# The finite alternating Hückel chain: transfer matrix and end states

**Problem.** A linear π system of $N=2n$ centres, $n\ge 2$, has bonds whose strengths alternate as $b_1,b_2,b_1,\dots,b_2,b_1$.

- (a) Put the secular equations into transfer-matrix form.
- (b) Derive the condition that fixes the energy levels.
- (c) Find the orbital coefficients.
- (d) Determine when a pair of levels has a complex phase $\theta$.
- (e) Show that this pair is bound to the chain ends, and find its energy in a long chain.
- (f) Evaluate the results for a model of butadiene, and find how long the chain must be before the same two bond strengths give end states.

## Premises and conventions

1. Each centre $r=1,\dots,N$ carries one real p orbital $\phi_r$. These orbitals are taken as orthonormal, and a molecular orbital is $\psi=\sum_r c_r\phi_r$.
2. All centres have the same Coulomb integral $\alpha$. Resonance integrals between centres that are not neighbours are zero.
3. The $n$ bonds between centres $2j-1$ and $2j$ have the resonance integral $b_1\beta$. The $n-1$ bonds between centres $2j$ and $2j+1$ have $b_2\beta$. Both terminal bonds are therefore of type $b_1$.
4. The reference integral $\beta$ is negative, and the magnitudes $b_1$ and $b_2$ are fixed positive numbers. Their ratio is written $t=b_1/b_2$.
5. An orbital energy is written $E=\alpha+x\beta$, so that $x>0$ means bonding. The chain holds $N$ π electrons, two in each of the $n$ orbitals of lowest energy.

With these premises the Hückel matrix is $\alpha\mathbf 1+\beta\mathbf h$. The matrix $\mathbf h$ is real, symmetric and tridiagonal, with zeros on the diagonal and $b_1,b_2,\dots,b_1$ beside it. The task is to solve $\mathbf h\,\mathbf c=x\,\mathbf c$, and the symmetry of $\mathbf h$ makes its eigenvalues $x$ real.

## (a) The transfer matrix

**Secular equations.** Divide the chain into $n$ cells of two centres, and write $A_j=c_{2j-1}$ and $B_j=c_{2j}$ for the coefficients in cell $j$. The odd centre of cell $j$ is joined by $b_2$ to the preceding cell and by $b_1$ to its partner. The even centre is joined by $b_1$ to its partner and by $b_2$ to the following cell. Hence, for $j=1,\dots,n$,

$$xA_j=b_2B_{j-1}+b_1B_j,\qquad xB_j=b_1A_j+b_2A_{j+1}. \tag{1}$$

Centre 1 has no left neighbour and centre $N$ has no right neighbour. Equations (1) describe these two centres correctly if we set

$$B_0=0,\qquad A_{n+1}=0. \tag{2}$$

**Propagation through one cell.** Solve the first of equations (1) for $B_j$ and the second for $A_{j+1}$:

$$\begin{pmatrix}B_j\\A_j\end{pmatrix}=\begin{pmatrix}x/b_1&-b_2/b_1\\1&0\end{pmatrix}\begin{pmatrix}A_j\\B_{j-1}\end{pmatrix},\qquad \begin{pmatrix}A_{j+1}\\B_j\end{pmatrix}=\begin{pmatrix}x/b_2&-b_1/b_2\\1&0\end{pmatrix}\begin{pmatrix}B_j\\A_j\end{pmatrix}.$$

Inserting the first relation into the second multiplies the two matrices and gives

$$\begin{pmatrix}A_{j+1}\\B_j\end{pmatrix}=\mathbf T\begin{pmatrix}A_j\\B_{j-1}\end{pmatrix},\qquad \mathbf T=\begin{pmatrix}\dfrac{x^2-b_1^2}{b_1b_2}&-\dfrac{x}{b_1}\\[2ex]\dfrac{x}{b_1}&-\dfrac{b_2}{b_1}\end{pmatrix}. \tag{3}$$

The transfer matrix $\mathbf T$ is the same for every cell. Its determinant and trace are

$$\det\mathbf T=-\frac{x^2-b_1^2}{b_1^2}+\frac{x^2}{b_1^2}=1,\qquad \operatorname{tr}\mathbf T=\frac{x^2-b_1^2-b_2^2}{b_1b_2}.$$

Define $z$ and the phase $\theta$ by $\operatorname{tr}\mathbf T=2z=2\cos\theta$, where $\theta$ may be complex. The eigenvalues of $\mathbf T$ have product 1 and sum $2\cos\theta$, so they are $e^{\pm i\theta}$. Solving the definition for $x^2$ gives

$$\boxed{x^2=b_1^2+b_2^2+2b_1b_2\cos\theta.} \tag{4}$$

**No level is degenerate.** Since $B_0=0$, equation (3) determines every coefficient from $A_1$. If $A_1$ were zero, the whole vector would vanish. Each eigenvalue therefore has a single eigenvector, up to a factor, and the symmetric matrix $\mathbf h$ has $2n$ distinct eigenvalues. We choose $A_1=1$ and normalise in part (c).

**The levels come in pairs.** Equations (1) and (2) are unchanged when $x$ and all the $B_j$ change sign together. To every orbital at $x$ there belongs one at $-x$, with the same coefficients on the odd centres and opposite coefficients on the even centres.

## (b) The quantisation condition

**Powers of the transfer matrix.** The Cayley–Hamilton theorem for a $2\times2$ matrix of trace $2z$ and determinant 1 reads $\mathbf T^2=2z\mathbf T-\mathbf 1$. Introduce the Chebyshev polynomials of the second kind by

$$U_{-1}=0,\qquad U_0=1,\qquad U_{m+1}=2zU_m-U_{m-1}. \tag{5}$$

Thus $U_1=2z$ and $U_2=4z^2-1$, and $U_m$ has the leading term $(2z)^m$. We claim that, for $m\ge1$,

$$\mathbf T^m=U_{m-1}\mathbf T-U_{m-2}\mathbf 1. \tag{6}$$

For $m=1$ this is an identity. If it holds for $m$, then

$$\mathbf T^{m+1}=U_{m-1}(2z\mathbf T-\mathbf 1)-U_{m-2}\mathbf T=U_m\mathbf T-U_{m-1}\mathbf 1,$$

which completes the induction.

The addition theorem gives $\sin((m+2)\theta)+\sin(m\theta)=2\cos\theta\,\sin((m+1)\theta)$. The quotient $\sin((m+1)\theta)/\sin\theta$ therefore obeys the recurrence (5), and it has the same starting values. It follows that

$$U_m(\cos\theta)=\frac{\sin((m+1)\theta)}{\sin\theta},\qquad U_m(\pm1)=(\pm1)^m(m+1), \tag{7}$$

where the second formula is the limit of the first at $\theta=0$ and $\theta=\pi$.

**Propagation from the left end.** The starting vector is $(A_1,B_0)=(1,0)$, so $(A_{j+1},B_j)$ is the first column of $\mathbf T^j$. The trace shows that $T_{11}=2z+b_2/b_1$, and (3) gives $T_{21}=x/b_1$. With (6) and then (5),

$$A_{j+1}=\Big(2z+\frac{b_2}{b_1}\Big)U_{j-1}-U_{j-2}=U_j+\frac{b_2}{b_1}U_{j-1},\qquad B_j=\frac{x}{b_1}U_{j-1}. \tag{8}$$

**Condition at the right end.** The coefficients (8) satisfy (1) and $B_0=0$ for any $x$. They form an eigenvector if and only if $A_{n+1}=0$ as well, that is,

$$P(z)\equiv b_1U_n(z)+b_2U_{n-1}(z)=0. \tag{9}$$

For $\sin\theta\ne0$, multiplying by $\sin\theta$ and using (7) turns this into

$$\boxed{b_1\sin((n+1)\theta)+b_2\sin(n\theta)=0.} \tag{10}$$

The multiplication makes $\theta=0$ and $\theta=\pi$ solutions of (10) for any bond strengths. Whether these two values belong to levels must be decided from (9).

**The secular determinant.** As a function of $x$, $P$ is a polynomial of degree $2n$ with leading term $b_1x^{2n}/(b_1b_2)^n$. Its zeros are the $2n$ distinct eigenvalues of $\mathbf h$. Two polynomials of degree $2n$ that share these zeros and their leading coefficient are equal, so

$$\det(x\mathbf 1-\mathbf h)=b_1^{\,n-1}b_2^{\,n}\,P(z). \tag{11}$$

At $x=0$ the matrix (3) is diagonal, and $A_{n+1}=(-t)^n\ne0$. A finite chain thus has no level at $x=0$. Each of the $n$ roots $z$ of $P$ gives, through (4), one bonding and one antibonding level, and the $n$ bonding levels are the occupied ones.

## (c) The orbital coefficients

The sequence of bonds reads the same from both ends, so the reflection $r\to N+1-r$ leaves $\mathbf h$ unchanged. A reflected eigenvector is then an eigenvector of the same eigenvalue. Because the level is not degenerate and two reflections restore the original vector,

$$c_{N+1-r}=\sigma c_r,\qquad \sigma=\pm1.$$

For $r=1$ this says $B_n=\sigma$. Comparison with (8) gives a second relation between the energy and the phase, valid at every root of $P$:

$$x\,U_{n-1}(z)=\sigma b_1. \tag{12}$$

In particular $U_{n-1}$ does not vanish at a root. The reflection takes the odd centre of cell $j$ into the even centre of cell $n+1-j$, so $A_j=\sigma B_{n+1-j}$. Replacing $x/b_1$ in (8) by $\sigma/U_{n-1}$ yields

$$A_j=\frac{U_{n-j}}{U_{n-1}},\qquad B_j=\sigma\,\frac{U_{j-1}}{U_{n-1}}. \tag{13}$$

For real $\theta$ between 0 and $\pi$ these are standing waves,

$$A_j=\frac{\sin((n+1-j)\theta)}{\sin(n\theta)},\qquad B_j=\sigma\,\frac{\sin(j\theta)}{\sin(n\theta)}.$$

By the reflection symmetry, the odd and the even centres carry equal total weights. The normalised orbital is obtained by multiplying (13) by

$$C=\Big(2\sum_{j=1}^{n}A_j^2\Big)^{-1/2}. \tag{14}$$

Since $A_1=1$, the weight of the orbital on each terminal centre is $C^2$.

## (d) Counting the real solutions

A real phase with $0<\theta<\pi$ has $-1<z<1$. By (4) its two levels lie in the intervals

$$|b_1-b_2|<|x|<b_1+b_2,$$

which we call the bands. The interval $|x|<|b_1-b_2|$ between them is called the gap. To find how many of the $n$ roots of $P$ lie in the bands, we follow the sign of $P$ as $\theta$ runs from 0 to $\pi$.

**At $\theta=0$.** Equation (7) gives $P(1)=(n+1)b_1+nb_2$, which is positive.

**At $\theta=k\pi/n$, with $k=1,\dots,n-1$.** Here $\sin(n\theta)=0$ and $\sin((n+1)\theta)=(-1)^k\sin\theta$. Hence $U_{n-1}=0$, $U_n=(-1)^k$ and $P=(-1)^kb_1$.

The sign of $P$ thus changes across each of the $n-1$ intervals $(k-1)\pi/n<\theta<k\pi/n$. By the intermediate value theorem each interval contains a root. This accounts for $n-1$ roots, whatever the bond strengths, and leaves one to be located.

**At $\theta=\pi$.** Equation (7) gives

$$P(-1)=(-1)^n\big[(n+1)b_1-nb_2\big]. \tag{15}$$

At the preceding point, $\theta=(n-1)\pi/n$, the sign of $P$ is $(-1)^{n-1}$. For $z\to-\infty$ the leading term $b_1(2z)^n$ gives $P$ the sign $(-1)^n$. The last root lies between these two places, and the bracket in (15) decides on which side of $z=-1$ it falls.

1. **$b_2/b_1<(n+1)/n$.** The bracket is positive, so the sign changes between $\theta=(n-1)\pi/n$ and $\theta=\pi$. All $n$ phases are real, and all $2n$ levels lie in the bands.
2. **$b_2/b_1=(n+1)/n$.** The bracket vanishes and the last root is $z=-1$. Equations (4) and (12) give $|x|=b_2-b_1=b_1/n$, at the edge of the gap. By (13), $|A_j|=(n+1-j)/n$ falls linearly along the chain.
3. **$b_2/b_1>(n+1)/n$.** The bracket is negative, so $P(-1)$ still has the sign $(-1)^{n-1}$. The last root lies at $z<-1$, where no real $\theta$ exists.

A polynomial of degree $n$ has no further roots, so the list is complete. One pair of levels has a complex phase if and only if

$$\boxed{\frac{b_2}{b_1}>\frac{n+1}{n}.} \tag{16}$$

Equivalently, the terminal bonds must be the weaker ones, and the number of cells must satisfy $n>b_1/(b_2-b_1)$. In all three cases the last root has the smallest $z$ and hence the smallest $|x|$. Its two levels are the highest occupied and the lowest unoccupied level of the chain.

## (e) The end states

**Energy at finite length.** Let (16) hold, and put $\theta=\pi+i\kappa$ with $\kappa>0$. Then $z=-\cosh\kappa$ and $\sin(m\theta)=(-1)^m\,i\sinh(m\kappa)$, so that (7) becomes

$$U_m=(-1)^m\,\frac{\sinh((m+1)\kappa)}{\sinh\kappa}.$$

The two terms of (9) now have opposite signs, and the quantisation condition reads

$$\frac{\sinh((n+1)\kappa)}{\sinh(n\kappa)}=\frac{b_2}{b_1}. \tag{17}$$

By part (d) it has a single positive solution. Equation (4) gives $x^2=b_1^2+b_2^2-2b_1b_2\cosh\kappa$, which is less than $(b_2-b_1)^2$, so both levels lie in the gap. Their distance from $x=0$ follows from (12), and a second form from (17):

$$|x|=b_1\,\frac{\sinh\kappa}{\sinh(n\kappa)}=b_2\,\frac{\sinh\kappa}{\sinh((n+1)\kappa)}. \tag{18}$$

**Shape of the orbitals.** The sign of $U_{n-1}$ is $(-1)^{n-1}$, so (12) gives $\sigma=\pm(-1)^{n-1}$ for the level at $\pm|x|$. Inserting this in (13) gives the two orbitals $\psi_\pm$:

$$A_j=(-1)^{j-1}\frac{\sinh((n+1-j)\kappa)}{\sinh(n\kappa)},\qquad B_j=\pm(-1)^{j-1}\frac{\sinh(j\kappa)}{\sinh(n\kappa)}. \tag{19}$$

Introduce $q=e^{-\kappa}$, which lies between 0 and 1. From $\sinh(m\kappa)=\tfrac12q^{-m}(1-q^{2m})$ we obtain

$$|A_j|=q^{\,j-1}\,\frac{1-q^{2(n+1-j)}}{1-q^{2n}}\le q^{\,j-1}. \tag{20}$$

The coefficients on the odd centres therefore decay at least exponentially from the left end. By reflection, those on the even centres decay in the same way from the right end. The combination $\psi_++\psi_-$ vanishes on the even centres and is bound to the left end, while $\psi_+-\psi_-$ vanishes on the odd centres and is bound to the right end. The orbitals $\psi_\pm$ are the sum and difference of these two functions, and in this sense they are end states.

**The decay constant in a long chain.** Keep $t<1$ fixed and let $n$ grow, so that (16) is satisfied from some length on. In terms of $q$, equation (17) is $t(1-q^{2n+2})=q(1-q^{2n})$. Writing $q=t(1+\delta)$ and solving for $\delta$ gives

$$\delta=\frac{q^{2n}(1-q^2)}{1-q^{2n}}=\frac{q^{2n}}{1+q^2+\dots+q^{2n-2}}. \tag{21}$$

Each of the $n$ terms of the last denominator exceeds $q^{2n}$, so $0<\delta<1/n$. It follows that $q^{2n}<t^{2n}(1+1/n)^{2n}<e^2t^{2n}$. The same denominator exceeds 1, which sharpens the bound to $\delta<e^2t^{2n}$.

Consequently $n\delta$ tends to zero, $\kappa$ tends to $\ln(1/t)$, and $q^{2n}=t^{2n}[1+O(nt^{2n})]$. Putting this back into (21) gives

$$\delta=(1-t^2)\,t^{2n}\,\big[1+O(nt^{2n})\big].$$

**The energy in a long chain.** In terms of $q$, the second form of (18) is

$$|x|=b_2\,\frac{q^n(1-q^2)}{1-q^{2n+2}}.$$

Expand its three factors, dropping relative terms of order $n^2t^{4n}$:

$$q^n\simeq t^n\big[1+n(1-t^2)t^{2n}\big],\qquad 1-q^2\simeq(1-t^2)\big[1-2t^{2n+2}\big],\qquad \frac{1}{1-q^{2n+2}}\simeq1+t^{2n+2}.$$

In the product the three corrections add up to $[n(1-t^2)-t^2]\,t^{2n}$, so that

$$|x|=b_2(1-t^2)\,t^n\Big\{1+\big[n-(n+1)t^2\big]t^{2n}+O(n^2t^{4n})\Big\}. \tag{22}$$

For fixed $t<1$ and $nt^{2n}\ll1$ the end states therefore lie at

$$\boxed{|x|\simeq b_2(1-t^2)\,t^n,\qquad t=b_1/b_2.} \tag{23}$$

In this limit their splitting $2|x||\beta|$ shrinks by the factor $t$ for each added cell. Equation (20) gives $|A_j|\to t^{\,j-1}$ and bounds the sum in (14) by a convergent geometric series. That sum therefore tends to $1/(1-t^2)$, and the weight on each terminal centre tends to

$$C^2\to\tfrac12(1-t^2), \tag{24}$$

which stays finite however long the chain becomes.

## (f) Numerical illustration: butadiene

Model butadiene as the chain with $n=2$ and the assumed parameters $b_1=1.1$ for the two terminal bonds and $b_2=0.9$ for the central bond. All numbers below belong to this model.

**Levels.** Condition (9) is the quadratic $4b_1z^2+2b_2z-b_1=0$, whose roots are

$$z_{1,2}=\frac{-b_2\pm S}{4b_1},\qquad S=\sqrt{b_2^2+4b_1^2}=2.3770.$$

Insertion in (4) gives $x^2=b_1^2+\tfrac12b_2^2\pm\tfrac12b_2S=\tfrac14(S\pm b_2)^2$. The bonding levels are thus $x_{1,2}=\tfrac12(S\pm b_2)$, and the antibonding levels are their negatives.

**Orbitals.** By (12), the parity $\sigma$ of a bonding orbital is the sign of $U_1=2z$. Equation (8) and the reflection symmetry give the coefficients $C\,(1,\;x/b_1,\;\sigma x/b_1,\;\sigma)$, and (14) gives $C=[2(1+x^2/b_1^2)]^{-1/2}$.

| Orbital | $z$ | $\theta$ in degrees | $x$ | $\sigma$ | $c_1$ | $c_2$ | $c_3$ | $c_4$ |
|---|---|---|---|---|---|---|---|---|
| 1 | 0.3357 | 70.39 | 1.6385 | +1 | 0.3941 | 0.5871 | 0.5871 | 0.3941 |
| 2 | -0.7448 | 138.14 | 0.7385 | −1 | 0.5871 | 0.3941 | -0.3941 | -0.5871 |

The ratio $b_2/b_1=0.818$ is below the threshold $3/2$ set by (16). Accordingly both phases are real, one on each side of $\pi/2$, as part (d) requires. Both values of $x$ lie in the band between 0.2 and 2.0, and the model has no end states. The highest occupied and lowest unoccupied levels are separated by $2x_2|\beta|=1.477\,|\beta|$.

**The same two strengths interchanged.** With $b_1=0.9$ and $b_2=1.1$ the terminal bonds are the weaker ones, but $b_2/b_1=1.222$ is still below $3/2$. The last root is $z_2=-0.8915$, so its phase is real, and $x_2=0.5048$ remains in the band. Four centres thus give no end states in either arrangement.

For the interchanged strengths, condition (16) requires $n>b_1/(b_2-b_1)=4.5$. End states first appear at $n=5$, a chain of 10 centres. The table lists them for three lengths, with $t=0.8182$, $\kappa$ from (17) and $C^2$ from (14) and (19).

| $n$ | $\kappa$ | Level from (18) | Leading term (23) | With the correction in (22) | $C^2$ |
|---|---|---|---|---|---|
| 5 | 0.1011 | 0.17286 | 0.13333 | 0.15095 | 0.2328 |
| 10 | 0.1939 | 0.05159 | 0.04888 | 0.05121 | 0.1792 |
| 20 | 0.2006 | 0.00658 | 0.00657 | 0.00658 | 0.1658 |

All three levels lie inside the gap $|x|<0.2$. The leading term (23) falls short of the level (18) by 23 % at $n=5$ and by 0.19 % at $n=20$. With growing length, $\kappa$ approaches $\ln(1/t)=0.2007$ and the weight on each terminal centre approaches $\tfrac12(1-t^2)=0.1653$.

The exact level (18) is compared with the leading term (23) and the corrected form (22) in the figure, for $b_1=0.9$ and $b_2=1.1$, with $n$ treated as continuous. The exact level starts just below the gap edge at $n=5$ and approaches from above the leading term, which is a straight line on the logarithmic scale and falls by the factor $t$ for each added cell. The correction removes part of the shortfall in the shortest chains and leaves an error of only 0.73 % at $n=10$.

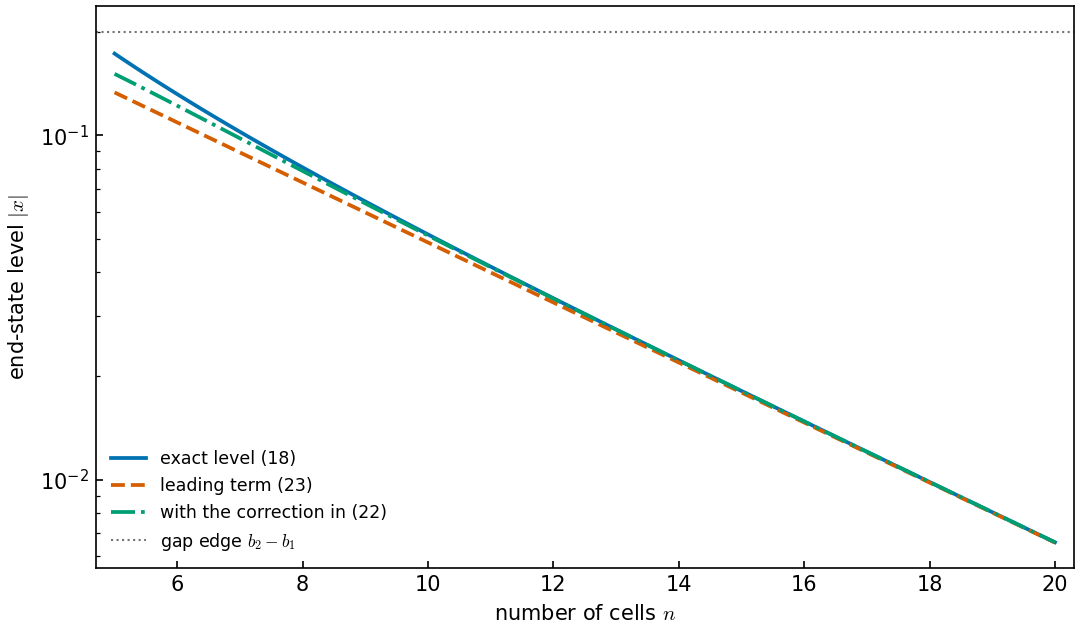

